# Injected-plasma laws for a p⁺–p–n⁺ diode

Two laws for the current density $J$ under double injection with constant lifetime $\tau$:

- semiconductor (ohmic-relaxation) regime: $J=\frac98\,q|n_0-p_0|\,\mu_n\mu_p\tau\,V^2/L^3$
- insulator (dielectric-relaxation) regime: $J=\frac{125}{18}\,\varepsilon\mu_n\mu_p\tau\,V^3/L^5$

Both follow as limits of one linear differential equation.

## 1. Premises and conventions

- One dimension, steady state. The p-type base fills $0<x<L$. The p⁺ contact (anode) is at $x=0$, the n⁺ contact (cathode) at $x=L$.
- Forward bias: the field $E$ points along $+x$, and $V=\int_0^L E\,dx>0$ is the voltage across the base.
- $q>0$ is the elementary charge, $\varepsilon$ the permittivity. The mobilities $\mu_n,\mu_p$ are positive constants.
- $n_0,p_0$ are the thermal densities of the uniform, neutral base. Put $P=p_0-n_0>0$. The fixed charge density is then $-qP$.
- Carriers move by drift alone: $J_n=q\mu_n nE$, $J_p=q\mu_p pE$.
- Electrons and holes recombine in pairs at the rate $R=(n-n_0)/\tau$.
- Dense plasma: $n$ and $p$ both lie close to a common density $N$, with $|p-n|\ll N$ and $n_0,p_0\ll N$.
- The contacts supply carriers without limit: $E(0)=E(L)=0$.

## 2. The plasma equation

Continuity in steady state:

$$\frac{dJ_n}{dx}=qR,\qquad \frac{dJ_p}{dx}=-qR .$$

Divide the first by $q\mu_n$, the second by $q\mu_p$, and subtract the first from the second:

$$\frac{d}{dx}\big[(p-n)E\big]=-\frac{R}{\mu_a},\qquad \mu_a=\frac{\mu_n\mu_p}{\mu_n+\mu_p}. \tag{1}$$

The common density $N$ has cancelled on the left. The small difference $p-n$ must therefore be kept there. Poisson's equation supplies it:

$$\varepsilon\frac{dE}{dx}=q(p-n-P)\quad\Rightarrow\quad p-n=P+\frac{\varepsilon}{q}\frac{dE}{dx}. \tag{2}$$

In the total current and in $R$ the densities enter directly, so to leading order

$$J=q(\mu_n+\mu_p)NE,\qquad R=\frac N\tau=\frac{J}{q(\mu_n+\mu_p)\tau E}. \tag{3}$$

Insert (2) and (3) into (1):

$$\frac{d}{dx}\Big[PE+\frac{\varepsilon}{q}E\frac{dE}{dx}\Big]=-\frac{J}{q\mu_n\mu_p\tau E}. \tag{4}$$

This is nonlinear in $x$. Introduce a new variable $s$ by

$$dx=E\,ds,\qquad s=0\ \text{at}\ x=0,\qquad s=S\ \text{at}\ x=L .$$

Then $E\,d/dx=d/ds$. The time a carrier of mobility $\mu$ takes to drift through $dx$ is $ds/\mu$. Multiply (4) by $qE/\varepsilon$ and write a prime for $d/ds$:

$$E''+\kappa E'=-A,\qquad \kappa=\frac{qP}{\varepsilon},\qquad A=\frac{J}{\varepsilon\mu_n\mu_p\tau}. \tag{5}$$

The equation is now linear with constant coefficients.

## 3. Solution between the contacts

A particular solution of (5) is $-As/\kappa$. The homogeneous solutions are $1$ and $e^{-\kappa s}$. The conditions $E=0$ at $s=0$ and $s=S$ fix their coefficients:

$$E(s)=\frac A\kappa\left[S\,\frac{1-e^{-\kappa s}}{1-e^{-\kappa S}}-s\right]. \tag{6}$$

The fraction in (6) is concave in $s$, with the values 0 and 1 at the ends. It therefore exceeds $s/S$ in between. Hence $E>0$ inside the base, and $x$ grows steadily with $s$, as the change of variable requires.

Scale with $y=\kappa s$ and $u=\kappa S$:

$$E=\frac{A}{\kappa^2}f(y),\qquad f(y)=a(1-e^{-y})-y,\qquad a=\frac{u}{1-e^{-u}} .$$

Length and voltage are integrals over $s$:

$$L=\int_0^S E\,ds=\frac{A}{\kappa^3}I_1,\qquad V=\int_0^S E^2\,ds=\frac{A^2}{\kappa^5}I_2, \tag{7}$$

with $I_1=\int_0^u f\,dy$ and $I_2=\int_0^u f^2\,dy$.

**First integral.** Since $a(1-e^{-u})=u$,

$$I_1=a\big[u-(1-e^{-u})\big]-\frac{u^2}2=au-u-\frac{u^2}{2}.$$

Put $g=\frac u2\coth\frac u2$. Then $a=\frac u2+g$, and

$$I_1=u(g-1). \tag{8}$$

**Second integral.** Let $w=1-e^{-u}$, so that $aw=u$. The pieces are

$$\int_0^u(1-e^{-y})^2dy=u-w-\frac{w^2}{2},\qquad \int_0^u y(1-e^{-y})\,dy=\frac{u^2}{2}+u-w(1+u).$$

Combine them as $a^2$ times the first, minus $2a$ times the second, plus $u^3/3$:

$$I_2=a^2u-3au-au^2+2u+\frac{3u^2}{2}+\frac{u^3}{3}.$$

Insert $a=\frac u2+g$. The terms in $u^2g$ and in $u^2$ cancel:

$$I_2=u\Big[(g-1)(g-2)+\frac{u^2}{12}\Big]. \tag{9}$$

**Current–voltage relation.** Eliminate $A$ between the two parts of (7):

$$\frac{V}{\kappa L^2}=\frac{I_2(u)}{I_1(u)^2}. \tag{10}$$

From (7) also $AL^3/(\kappa V^2)=I_1^3/I_2^2$ and $AL^5/V^3=I_1^5/I_2^3$. With $J=\varepsilon\mu_n\mu_p\tau A$ and $\varepsilon\kappa=qP$, the current has two equivalent forms:

$$J=\frac{I_1^3}{I_2^2}\,qP\mu_n\mu_p\tau\frac{V^2}{L^3}=\frac{I_1^5}{I_2^3}\,\varepsilon\mu_n\mu_p\tau\frac{V^3}{L^5}. \tag{11}$$

The parameter $u$ runs along the current–voltage curve. The two laws are its ends.

## 4. Semiconductor regime: $u\gg1$

Here $\coth(u/2)\to1$, so $g\to u/2$. To leading order

$$I_1\to\frac{u^2}{2},\qquad I_2\to u^3\Big(\frac14+\frac1{12}\Big)=\frac{u^3}{3},\qquad \frac{I_1^3}{I_2^2}\to\frac{1/8}{1/9}=\frac98 .$$

The first form of (11) becomes

$$\boxed{J=\frac98\,q(p_0-n_0)\,\mu_n\mu_p\tau\,\frac{V^2}{L^3}}$$

**Field profile.** Outside a layer at the anode whose width in $s$ is of order $1/\kappa$, (6) reduces to $E=(A/\kappa)(S-s)$. Integrating from $s$ to $S$ gives $L-x=(A/2\kappa)(S-s)^2$. Eliminate $s$ and insert the law for $A$:

$$E(x)=\sqrt{\frac{2A(L-x)}{\kappa}}=\frac{3V}{2L}\sqrt{1-\frac xL}. \tag{12}$$

The field falls towards the cathode, which injects the minority electrons. By (3), $N\propto1/E$ rises towards it.

**n-type base.** For $p_0<n_0$, $\kappa$ is negative. The substitution $s\to S-s$ reverses the sign of $E'$ in (5) and leaves $E''$ and the end conditions unchanged. The result is (5) with $|\kappa|$. Hence $p_0-n_0$ is replaced by $|n_0-p_0|$ in the law, and the profile is mirrored.

## 5. Insulator regime: $u\ll1$

Expand $g$:

$$g=1+\frac{u^2}{12}-\frac{u^4}{720}+\dots$$

Then $I_1\to u^3/12$. In (9), write $(g-1)(g-2)=-(g-1)+(g-1)^2$. The terms in $u^2$ cancel, and the next order is

$$I_2\to u\cdot u^4\Big(\frac1{720}+\frac1{144}\Big)=\frac{u^5}{120}.$$

The coefficient in the second form of (11) is therefore

$$\frac{I_1^5}{I_2^3}\to\frac{120^3}{12^5}=\frac{125}{18},$$

$$\boxed{J=\frac{125}{18}\,\varepsilon\mu_n\mu_p\tau\,\frac{V^3}{L^5}}$$

The thermal densities have dropped out. The same law follows from (5) with $\kappa=0$, whose solution is the parabola $E=\frac A2 s(S-s)$. It gives $L=AS^3/12$ and $V=A^2S^5/120$, and eliminating $S$ yields $A=\frac{125}{18}V^3/L^5$.

## 6. Which regime applies, and when the plasma is dense

**Choice of regime.** Multiply (10) by $u$:

$$\frac{SV}{L^2}=\frac{u\,I_2}{I_1^2}\to\begin{cases}4/3,&u\gg1\\ 6/5,&u\ll1.\end{cases} \tag{13}$$

This function of $u$ is continuous and positive, with positive limits at both ends. It therefore stays between two positive bounds. Consequently

- $V\ll\kappa L^2$ means $u\gg1$: semiconductor law;
- $V\gg\kappa L^2$ means $u\ll1$: insulator law.

Equating the two laws gives the voltage at which their lines cross:

$$V_\times=\frac{81}{500}\,\frac{q|n_0-p_0|L^2}{\varepsilon}. \tag{14}$$

The choice of regime is plotted for the p-type base as the current (11), divided by $qP\mu_n\mu_p\tau V^2/L^3$, against $V/(\kappa L^2)$; in these scaled variables no material parameter remains to be fixed. The full result follows the semiconductor law at low voltage and approaches the insulator law at high voltage. At $V_\times$ it lies above the common value of the two laws by a factor of 1.5.

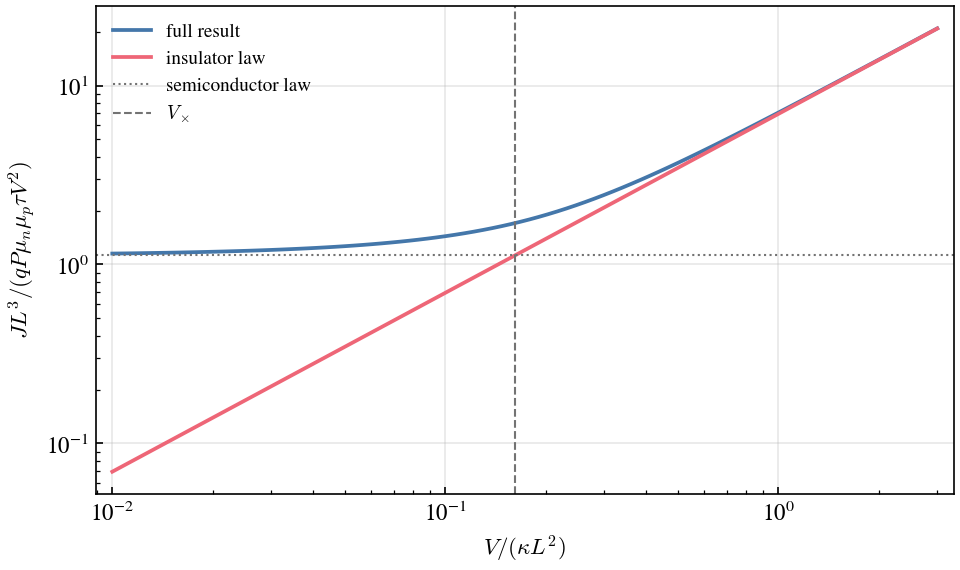

**Self-consistency of the plasma premise.** By (2), $(p-n)E=(\varepsilon/q)(\kappa E+E')$. By (3), $NE=J/[q(\mu_n+\mu_p)]$. Divide, and use (6):

$$\frac{p-n}{N}=\frac{\kappa E+E'}{A\mu_a\tau}=\frac{1}{\mu_a\tau}\left[\frac{S}{1-e^{-u}}-\frac1\kappa-s\right].$$

The first two terms in the bracket add up to a value between 0 and $S$, because $1-e^{-u}<u<e^u-1$. With $0\le s\le S$ the bracket stays below $S$ in magnitude. Likewise $P/N=\kappa E/(A\mu_a\tau)$, and (6) gives $\kappa E/A\le S$. Thus

$$\frac{|p-n|}{N}\le\frac{S}{\mu_a\tau},\qquad \frac{P}{N}\le\frac{S}{\mu_a\tau}. \tag{15}$$

If $S\ll\mu_a\tau$, the solution meets the premises $|p-n|\ll N$ and $P\ll N$. In the semiconductor regime (13) turns this into a lower limit on the voltage:

$$V\gg\frac{4L^2}{3\mu_a\tau}.$$

The premise $n_0\ll N$ remains a separate condition.

## 7. Size of the diffusion terms

For nondegenerate carriers the Einstein relation holds. With $V_T=k_BT/q$ the currents including diffusion are

$$J_n=q\mu_n\Big(nE+V_T\frac{dn}{dx}\Big),\qquad J_p=q\mu_p\Big(pE-V_T\frac{dp}{dx}\Big).$$

**In the plasma equation.** The subtraction that led to (1) now adds $-V_T\,d^2(n+p)/dx^2\approx-2V_T\,d^2N/dx^2$ on its left side. Compare this with $R/\mu_a=N/(\mu_a\tau)$. The profile (12) has $N\propto(L-x)^{-1/2}$, so the ratio of magnitudes is

$$r(x)=\frac{2V_T\mu_a\tau}{N}\frac{d^2N}{dx^2}=\frac34\,\frac{L_a^2}{(L-x)^2},\qquad L_a=\sqrt{2V_T\mu_a\tau}. \tag{16}$$

**In the total current.** The added term is $qV_T(\mu_n-\mu_p)\,dN/dx$. Relative to the drift term its magnitude is at most

$$\frac{V_T}{NE}\frac{dN}{dx}=\frac{V_T}{2(L-x)E}.$$

At $x=L/2$ this equals $\frac{2\sqrt2}{3}V_T/V$.

## 8. Illustration: InSb p⁺–p–n⁺ diode at 77 K

**Data.**

- Base length $L=$ 0.5 mm, voltage $V=$ 5 V.
- Static dielectric constant 17.9 (compiled value for 300 K, Rakita 2019). The model assumes the same value at 77 K.
- Assumed model parameters: $p_0=$ 10¹³ cm⁻³ with $n_0$ set to zero, $\mu_n=$ 3 × 10⁵ cm²/(V s), $\mu_p=$ 8 × 10³ cm²/(V s), $\tau=$ 10⁻⁶ s.

**Regime.** $\kappa=qp_0/\varepsilon=$ 1.01 × 10⁶ V/cm², hence $V/(\kappa L^2)=$ 0.00198. Equation (10) is solved by $u=$ 673, which is much larger than 1. The semiconductor law applies. The crossing voltage (14) is 409 V, above the applied voltage.

**Current.**

$$J=\frac98\,qp_0\,\mu_n\mu_p\tau\,\frac{V^2}{L^3}$$

gives $J=$ **865 A/cm²**. Equation (11) with the value of $u$ above gives 869 A/cm², which is larger by 0.45 percent.

**Plasma.** At $x=L/2$ the field (12) is 106 V/cm, and (3) gives $N=$ 1.65 × 10¹⁴ cm⁻³. The bound (15) is $S/(\mu_a\tau)=$ 0.085, so $p_0$ and $|p-n|$ stay below one tenth of $N$ throughout the solution.

**Diffusion.** $L_a=$ 0.102 mm.

- At $x=L/2$ the ratio (16) is 0.12, and the bound on the relative diffusion term in the current is 0.0013.
- The ratio (16) reaches 1 at a distance $d=\frac{\sqrt3}{2}L_a=$ 0.0881 mm from the cathode. Closer to the cathode the solution does not meet the drift premise.
- By (12) that region carries the fraction $(d/L)^{3/2}=$ 0.074 of the voltage.

The current density is that of the model with the assumed doping, mobilities and lifetime. It scales as $p_0\,\mu_n\mu_p\tau\,V^2/L^3$ as long as $4L^2/(3\mu_a\tau)\ll V\ll qp_0L^2/\varepsilon$ and the other premises hold.